# Exact confidence interval for the gauge intraclass correlation

## Problem

An automated gauge measures the film thickness of $p$ oxidised wafers, $n$ times each. Let $\rho$ be the share of the variance of a single reading that comes from differences between wafers.

(a) Find the joint distribution of the between-wafer and within-wafer sums of squares.
(b) Construct a pivot for $\rho$.
(c) Derive a two-sided confidence interval with coverage $1-\alpha$.
(d) Treat the restriction $\rho\ge 0$, and convert the interval into one for the gauge share of the standard deviation.
(e) Evaluate the result for 10 SiO₂ wafers with 3 repeats.

## Premises and conventions

Reading $j$ on wafer $i$ is

$$Y_{ij}=\mu+A_i+E_{ij},\qquad i=1,\dots,p,\quad j=1,\dots,n,$$

with $p\ge 2$ and $n\ge 2$. The wafer effects $A_i$ are $N(0,\sigma_A^2)$, the repeat errors $E_{ij}$ are $N(0,\sigma_E^2)$, and all of these variables are mutually independent. The parameters satisfy $\sigma_A^2\ge 0$ and $\sigma_E^2>0$; $\mu$ is unknown.

Two different repeats on the same wafer share $A_i$ and nothing else, so their covariance is $\sigma_A^2$. Each has variance $\sigma_A^2+\sigma_E^2$. Their correlation is therefore

$$\rho=\frac{\sigma_A^2}{\sigma_A^2+\sigma_E^2},\qquad 0\le\rho<1,$$

which is the intraclass correlation.

Write $\bar Y_i$ for the mean of wafer $i$ and $\bar Y$ for the mean of all $pn$ readings. Define

$$SSP=n\sum_{i}(\bar Y_i-\bar Y)^2,\qquad SSE=\sum_{i,j}(Y_{ij}-\bar Y_i)^2,$$

$$MSP=\frac{SSP}{p-1},\qquad MSE=\frac{SSE}{p(n-1)},\qquad F_0=\frac{MSP}{MSE}.$$

The degrees of freedom are $d_1=p-1$ and $d_2=p(n-1)$. The symbol $q_\gamma$ denotes the lower-tail quantile of the $F$ distribution with $(d_1,d_2)$ degrees of freedom: $P(F\le q_\gamma)=\gamma$. Thus $q_{1-\alpha/2}$ is the upper quantile and $q_{\alpha/2}$ the lower one, with $0<\alpha<1$.

## Solution to (a): the two sums of squares

**Step 1. Rotate the data.** Collect the readings in the $p\times n$ matrix $Y$, the wafer effects in the column $A$, and the errors in the matrix $E$. With $1_p$ and $1_n$ denoting columns of ones,

$$Y=\mu\,1_p1_n^{T}+A\,1_n^{T}+E.$$

Choose an orthogonal $p\times p$ matrix $H$ whose first row is $1_p^T/\sqrt p$, and an orthogonal $n\times n$ matrix $K$ whose first row is $1_n^T/\sqrt n$. Such matrices exist because any unit vector can be completed to an orthonormal basis. The remaining rows are orthogonal to the first, so

$$H1_p=\sqrt p\,e_1,\qquad K1_n=\sqrt n\,e_1,$$

where $e_1$ is the first unit vector of the appropriate length. Put $Z=HYK^T$. Then

$$Z=\mu\sqrt{pn}\;e_1e_1^T+\sqrt n\,(HA)\,e_1^T+HEK^T.$$

**Step 2. Read off the distribution of $Z$.** An orthogonal transformation of a vector of independent $N(0,\sigma^2)$ variables gives another such vector. Hence the entries of $HA$ are independent $N(0,\sigma_A^2)$. The map $E\mapsto HEK^T$ preserves the sum of squared entries, so it is orthogonal on the $pn$ entries of $E$, and the entries of $HEK^T$ are independent $N(0,\sigma_E^2)$. The two sets are independent because $A$ and $E$ are.

The wafer effects enter the first column of $Z$ alone, one component of $HA$ in each row. All entries of $Z$ are therefore independent normal variables, with

$$\operatorname{Var}Z_{a1}=\sigma_E^2+n\sigma_A^2,\qquad \operatorname{Var}Z_{ab}=\sigma_E^2\quad(b\ge 2).$$

Every entry except $Z_{11}$ has mean zero.

**Step 3. Express the sums of squares through $Z$.** The first column of $YK^T$ has entries $\sqrt n\,\bar Y_i$. Since $H$ preserves the length of that column,

$$\sum_{a=1}^{p}Z_{a1}^2=n\sum_i\bar Y_i^2.$$

The top entry is $Z_{11}=\sqrt{pn}\,\bar Y$. Subtracting its square gives

$$\sum_{a=2}^{p}Z_{a1}^2=n\Big(\sum_i\bar Y_i^2-p\bar Y^2\Big)=n\sum_i(\bar Y_i-\bar Y)^2=SSP.$$

The sum of squares of all entries is the same for $Z$ and $Y$. Removing the first column leaves

$$\sum_{a=1}^{p}\sum_{b=2}^{n}Z_{ab}^2=\sum_{i,j}Y_{ij}^2-n\sum_i\bar Y_i^2=\sum_{i,j}(Y_{ij}-\bar Y_i)^2=SSE.$$

**Step 4. Conclude.** $SSP$ contains $p-1$ squared entries of variance $\sigma_E^2+n\sigma_A^2$, and $SSE$ contains $p(n-1)$ squared entries of variance $\sigma_E^2$. The two sums have no entry in common, and neither contains $Z_{11}$. Consequently

$$\frac{SSP}{\sigma_E^2+n\sigma_A^2}\sim\chi^2_{p-1},\qquad \frac{SSE}{\sigma_E^2}\sim\chi^2_{p(n-1)},$$

and the two variables are independent.

## Solution to (b): the pivot

Divide each chi-square variable by its degrees of freedom and take the ratio. By the definition of the $F$ distribution,

$$\frac{MSP/(\sigma_E^2+n\sigma_A^2)}{MSE/\sigma_E^2}=\frac{F_0}{g}\sim F_{p-1,\;p(n-1)},\qquad g=1+n\frac{\sigma_A^2}{\sigma_E^2}.$$

From the definition of $\rho$, $\sigma_A^2/\sigma_E^2=\rho/(1-\rho)$. Therefore

$$g=1+\frac{n\rho}{1-\rho}=\frac{1+(n-1)\rho}{1-\rho}.$$

The ratio $F_0/g$ depends on the parameters through $\rho$ alone, while its distribution contains no unknown parameter. It is a pivot for $\rho$.

The pivot is also insensitive to a linear calibration error. If each reading $Y_{ij}$ is replaced by $a+bY_{ij}$ with $b\ne 0$, both mean squares are multiplied by $b^2$, so $F_0$ is unchanged. Both variance components are likewise multiplied by $b^2$, so $\rho$ is unchanged.

## Solution to (c): the confidence limits

**Step 1. Bound $g$.** The $F$ distribution is continuous, so for every admissible set of parameters

$$P\left(q_{\alpha/2}\le\frac{F_0}{g}\le q_{1-\alpha/2}\right)=1-\alpha.$$

All quantities in the inequality are positive with probability one. Taking reciprocals reverses the order, and multiplication by $F_0$ gives the equivalent event

$$\frac{F_0}{q_{1-\alpha/2}}\le g\le\frac{F_0}{q_{\alpha/2}}.$$

The upper quantile thus produces the lower bound.

**Step 2. Solve for $\rho$.** Multiplying $g=[1+(n-1)\rho]/(1-\rho)$ by $1-\rho$ gives

$$g-g\rho=1+(n-1)\rho,\qquad g-1=(g+n-1)\rho,$$

and hence

$$\rho=r(g),\qquad r(g)=\frac{g-1}{g+n-1}.$$

**Step 3. Check the direction of the inequalities.** For $g>0$ the denominator is positive because $n\ge 2$. The derivative is

$$r'(g)=\frac{(g+n-1)-(g-1)}{(g+n-1)^2}=\frac{n}{(g+n-1)^2}>0.$$

The function is strictly increasing, so applying it to all three members of the inequality for $g$ leaves the event unchanged.

**Result.** The limits are

$$\boxed{\;L=\frac{F_0/q_{1-\alpha/2}-1}{F_0/q_{1-\alpha/2}+n-1},\qquad U=\frac{F_0/q_{\alpha/2}-1}{F_0/q_{\alpha/2}+n-1}\;}$$

and they satisfy

$$P(L\le\rho\le U)=1-\alpha$$

for every $\mu$, every $\sigma_A^2\ge 0$ and every $\sigma_E^2>0$. No large-sample argument has been used: the coverage is exact under the stated premises.

**Corresponding point estimate.** The mean of a chi-square variable equals its degrees of freedom. Part (a) therefore gives

$$E(MSE)=\sigma_E^2,\qquad E(MSP)=\sigma_E^2+n\sigma_A^2.$$

Unbiased estimates of the two components are $MSE$ and $(MSP-MSE)/n$. Inserting them into the definition of $\rho$ yields

$$\hat\rho=\frac{MSP-MSE}{MSP+(n-1)MSE}=\frac{F_0-1}{F_0+n-1}=r(F_0).$$

This is the function used for the limits, with the quantile replaced by 1. Since $r$ is increasing, $\hat\rho$ lies between $L$ and $U$ whenever $q_{\alpha/2}<1<q_{1-\alpha/2}$.

## Solution to (d): parameter range and gauge share

**Restriction to $\rho\ge 0$.** The lower limit is negative when $F_0<q_{1-\alpha/2}$, and the upper limit is negative when $F_0<q_{\alpha/2}$. The true $\rho$ belongs to $[0,1)$, so it lies in $[L,U]\cap[0,1)$ precisely when it lies in $[L,U]$. The intersection therefore retains coverage $1-\alpha$.

The intersection is empty when $F_0<q_{\alpha/2}$. Because $g\ge 1$, the probability of this event is

$$P(F_0<q_{\alpha/2})=P\left(\frac{F_0}{g}<\frac{q_{\alpha/2}}{g}\right)\le\frac{\alpha}{2},$$

with equality at $\rho=0$.

If negative limits are instead replaced by zero, an empty set becomes the single point $\rho=0$. For $\rho>0$ this added point is not the true value, and the coverage stays $1-\alpha$. At $\rho=0$ the modified interval covers the true value whenever $L\le 0$, that is, whenever $F_0\le q_{1-\alpha/2}$. Its coverage there is $1-\alpha/2$.

**Gauge share of the standard deviation.** Define

$$s=\frac{\sigma_E}{\sqrt{\sigma_A^2+\sigma_E^2}}=\sqrt{1-\rho}.$$

This function decreases with $\rho$, so the limits exchange places:

$$P\left(\sqrt{1-U}\le s\le\sqrt{1-L}\right)=1-\alpha.$$

The square roots are real because $r(g)<1$ for every $g>0$.

## Solution to (e): ten SiO₂ wafers, three repeats

The following thickness readings, in nm, are constructed for this exercise. The premises above are taken to hold for them: the wafers are a random sample from a normal population, and the repeats have independent normal errors of equal variance.

| Wafer | Repeat 1 | Repeat 2 | Repeat 3 | Mean |
|---|---|---|---|---|
| 1 | 100.12 | 100.31 | 99.98 | 100.137 |
| 2 | 99.45 | 99.62 | 99.71 | 99.593 |
| 3 | 100.88 | 100.70 | 101.02 | 100.867 |
| 4 | 100.25 | 99.96 | 100.14 | 100.117 |
| 5 | 99.13 | 99.40 | 99.27 | 99.267 |
| 6 | 100.47 | 100.66 | 100.29 | 100.473 |
| 7 | 99.86 | 100.05 | 99.72 | 99.877 |
| 8 | 101.10 | 100.93 | 101.24 | 101.090 |
| 9 | 99.58 | 99.34 | 99.69 | 99.537 |
| 10 | 100.52 | 100.40 | 100.75 | 100.557 |

**Step 1. Mean squares.** The grand mean is 100.151 nm. The sums of squares are $SSP=$ 9.628 nm² with $d_1=9$, and $SSE=$ 0.5194 nm² with $d_2=20$. Division gives

- $MSP=$ 1.070 nm²,
- $MSE=$ 0.02597 nm²,
- $F_0=$ 41.19.

**Step 2. Quantiles.** Take $\alpha=$ 0.05. Let $C_1$ and $C_2$ be independent chi-square variables with $d_1$ and $d_2$ degrees of freedom, so that $F=(C_1/d_1)/(C_2/d_2)$. The event $F\le f$ is equivalent to

$$\frac{C_1}{C_1+C_2}\le x,\qquad x=\frac{d_1f}{d_1f+d_2}.$$

The ratio on the left has the beta distribution with parameters $d_1/2=9/2$ and $d_2/2=10$. Expanding $(1-u)^9$ by the binomial theorem and integrating term by term gives

$$P(F\le f)=\frac{\Gamma(29/2)}{\Gamma(9/2)\,\Gamma(10)}\int_0^x u^{7/2}(1-u)^9\,du$$

$$=\frac{\Gamma(29/2)}{\Gamma(9/2)\,\Gamma(10)}\sum_{k=0}^{9}(-1)^k\binom{9}{k}\frac{x^{k+9/2}}{k+9/2}.$$

Set this expression equal to $\alpha/2$ and to $1-\alpha/2$, solve for $x$, and use $f=d_2x/[d_1(1-x)]$:

| Probability | $x$ | Quantile |
|---|---|---|
| 0.025 | 0.1093 | $q_{\alpha/2}=$ 0.2727 |
| 0.975 | 0.5607 | $q_{1-\alpha/2}=$ 2.837 |

**Step 3. Limits.** The bounds on $g$ are

- $F_0/q_{1-\alpha/2}=$ 14.52,
- $F_0/q_{\alpha/2}=$ 151.1.

With $n=3$, the function is $r(g)=(g-1)/(g+2)$. It gives

- $L=$ 0.818,
- $\hat\rho=$ 0.931,
- $U=$ 0.980.

Both limits lie between 0 and 1, so the restriction of part (d) leaves the interval unchanged.

$F_0$ is varied in the plot of $L$, $\hat\rho$ and $U$, with $p=10$, $n=3$ and $\alpha=$ 0.05 held fixed; the vertical line marks the value found for these wafers. The lower limit crosses zero at $F_0=q_{1-\alpha/2}=$ 2.837, and beyond that point the interval narrows as all three curves rise towards 1.

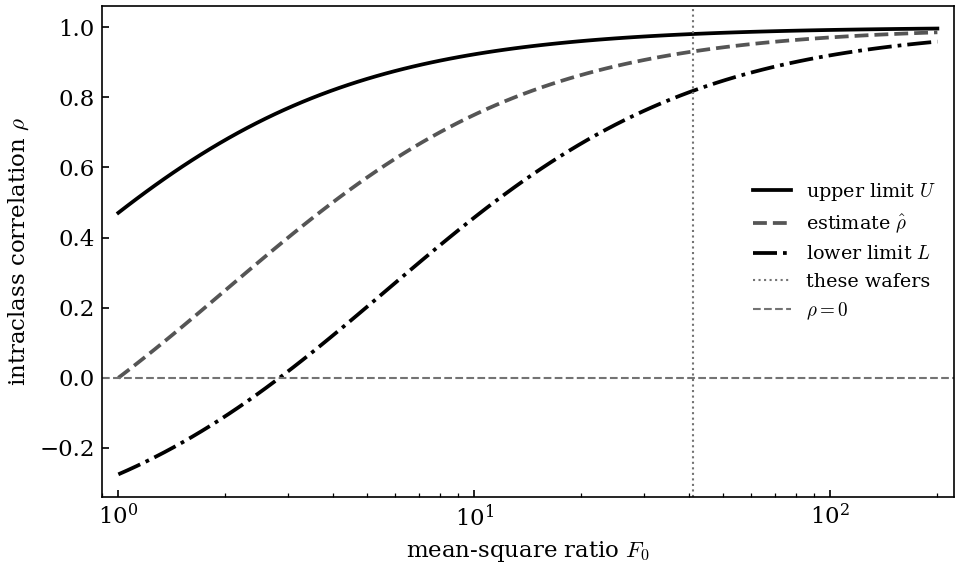

**Step 4. Gauge share.** The limits for $s=\sqrt{1-\rho}$ are 0.140 and 0.426.

**Answer.** At confidence coefficient 0.95, the interval for the intraclass correlation is

$$0.818\le\rho\le 0.980.$$